Inversion layer in a constant depletion field: a two-mode model

Premises. I take p-type silicon with x = 0 at the oxide interface and x increasing into the silicon. The field E = −dψ/dx is positive when it points into the silicon. The electrons are in equilibrium and follow classical Boltzmann statistics, so n is proportional to exp(ψ/φt), with φt = kT/q. Inside the layer I keep the electron charge alone. The acceptors enter through a constant field Eb, which E approaches as n → 0 at large x. With Es = E(0), the charges per area have the magnitudes

|Qb| = ε Eb, |Qi| = ε (Es − Eb).

Making the problem linear. I write ψ = −2φt ln u with u > 0. Then

E = 2φt u′/u, n = ns (u(0)/u)², ns = n(0).

Poisson's equation, dE/dx = −qn/ε, becomes

u′² − u u″ = q ns u(0)²/(2ε φt) = constant.

Differentiating gives u′u″ − u u‴ = 0, so u″/u is constant. At large x, E → Eb and E′ → 0, which fixes the constant:

u″ = κ² u, κ = Eb/(2φt).

So every solution is a sum of two modes, exp(κx) and exp(−κx). A single mode gives E = Eb or E = −Eb everywhere, hence E′ = 0 and n = 0. Two modes are therefore the smallest set that holds an inversion charge.

The case |Qi| = |Qb|. Now Es = 2Eb, so u′(0)/u(0) = 2κ. Up to a common factor, which drops out of E and n, this gives

u = 3 exp(κx) − exp(−κx).

Here u(0) = 2 and u′² − u u″ = 12κ². The condition on the constant then yields

ns = 3ε Eb²/(2kT), n = ns (2/u)².

A slab of uniform density ns holding the same charge has the thickness

t = |Qi|/(q ns) = 2φt/(3Eb).

For the centroid I integrate by parts, using q n = −ε dE/dx:

xc = ∫ x q n dx/|Qi| = ∫ (E − Eb) dx/(Es − Eb), from 0 to ∞.

Since E − Eb = 2φt d/dx ln[u exp(−κx)], and the bracket runs from 2 to 3,

xc = (2φt/Eb) ln(3/2).

Numbers. The temperature is 300 K and the acceptor density Na is 10¹⁸ cm⁻³, uniform and fully ionised over a depletion width W. The static dielectric constant is 11.7 (compiled value, Ioffe Institute, 300 K). I assume that the acceptor charge alone accounts for a band bending ψd of 0.95 V. From ψd = qNaW²/(2ε) and Eb = qNaW/ε I get

W = 35.1 nm
Eb = 54.2 MV/m
1/κ = 0.954 nm
ns = 1.10 × 10²⁰ cm⁻³
t = 0.318 nm
xc = 0.387 nm

These are results of the model, since they rest on the assumed ψd. The centroid lies deeper than t, by the factor 3 ln(3/2) = 1.22. The acceptors between the interface and xc carry the fraction xc/W = 1.1 % of Qb; that is the relative drop in the acceptor field which a constant Eb leaves out over this distance.

The electron density falls steeply from the interface, yet a tail reaches well beyond both the slab thickness t and the centroid xc, where n is still 27 % of ns. The plot shows n/ns against depth for Es = 2Eb, with T = 300 K, Na = 10¹⁸ cm⁻³ and ψd = 0.95 V held fixed.

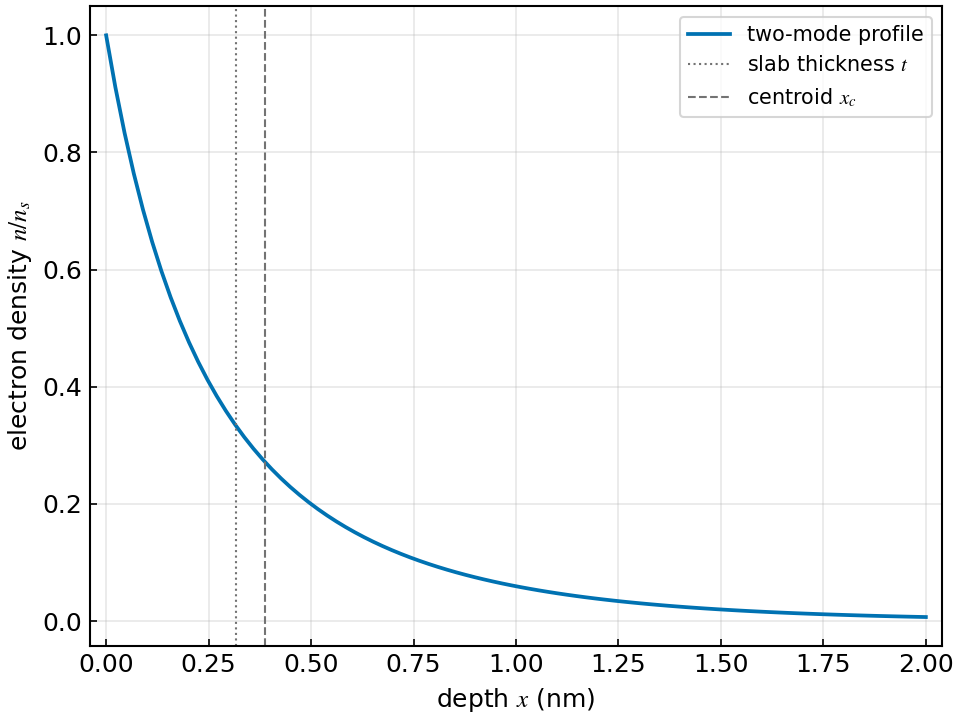

Comparison with the general statement. For any Es > Eb, the boundary value u′(0)/u(0) = κEs/Eb selects

u = (Es + Eb) exp(κx) − (Es − Eb) exp(−κx).

This is proportional to sinh z, with

z = κ(x + x0) = Eb(x + x0)/(2φt), coth(κx0) = Es/Eb.

Hence

E = Eb coth z, n = ε Eb²/(2kT sinh² z), E² = Eb² + 2kTn/ε.

The last relation at x = 0 gives

|Qi|/(q ns) = 2φt/(Es + Eb) = φt/Eeff, Eeff = (Es + Eb)/2.

The centroid integral now has u exp(−κx) running from 2Eb to Es + Eb, so

xc = 2φt ln[(Es + Eb)/(2Eb)]/(Es − Eb).

Setting Es = 2Eb returns t and xc of the two-mode model. The offset is then x0 = 0.524 nm. I evaluate both forms at two depths:

x = 1 nm
two modes: E/Eb = 1.0854, n = 6.544 × 10¹⁸ cm⁻³
coth and sinh: E/Eb = 1.0854, n = 6.544 × 10¹⁸ cm⁻³

x = 2 nm
two modes: E/Eb = 1.0101, n = 7.469 × 10¹⁷ cm⁻³
coth and sinh: E/Eb = 1.0101, n = 7.469 × 10¹⁷ cm⁻³

The agreement follows from the algebra: the general profile is the same pair of modes, and the ratio |Qi|/|Qb| sets their amplitudes, (Es + Eb) : −(Es − Eb) = (2|Qb| + |Qi|) : −|Qi|. Equal charges make this 3 : −1.